A model GaN transistor is life-tested at fixed power on baseplates near 450 K, its channel 50 K hotter. One failure mechanism, of activation energy 1.8 eV, sets its life. Part of the rise occurs in the substrate, whose conductivity $\kappa$ falls with temperature $T$, and part in a package of constant thermal resistance. Three analysts infer the energy from the test lives, then extrapolate to 350 K: one ignores the rise, one holds it at 50 K, and one assigns it all to the substrate. Cover the legends and match each analyst to a curve.

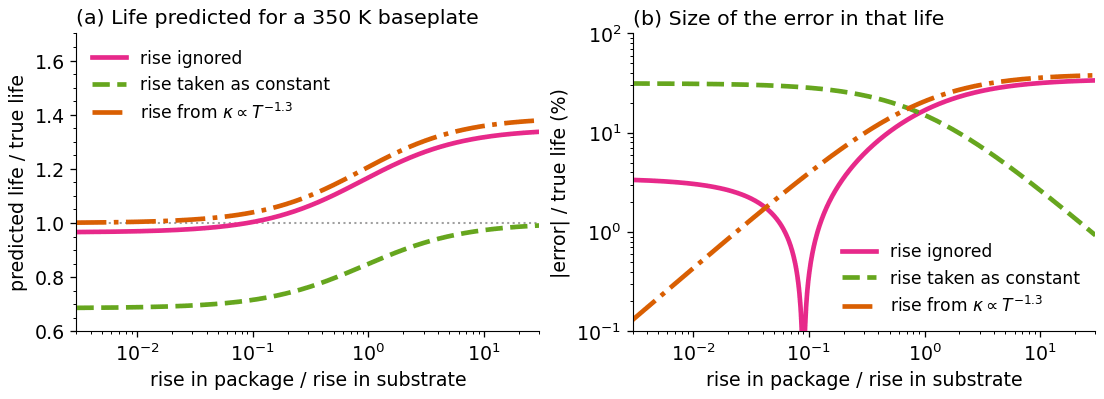

**Reasoning.** Use the ends of panel (a). A constant rise is correct when the package dominates, so that curve must approach 1 on the right: green. The substrate model must approach 1 on the left: orange. Magenta, which settles at 1 at neither end, ignores the rise. It crosses 1 because the substrate bends the Arrhenius plot upward and the package bends it downward; at one mixture, the two errors cancel.

**Which to use?** In panel (b), follow the lowest curve: orange, then magenta, then green. The second handover, near a ratio of 0.9, joins errors of equal size. Panel (a) separates them: green predicts too short a life, magenta too long. If overestimating life is the costlier mistake, switch to green before that crossing.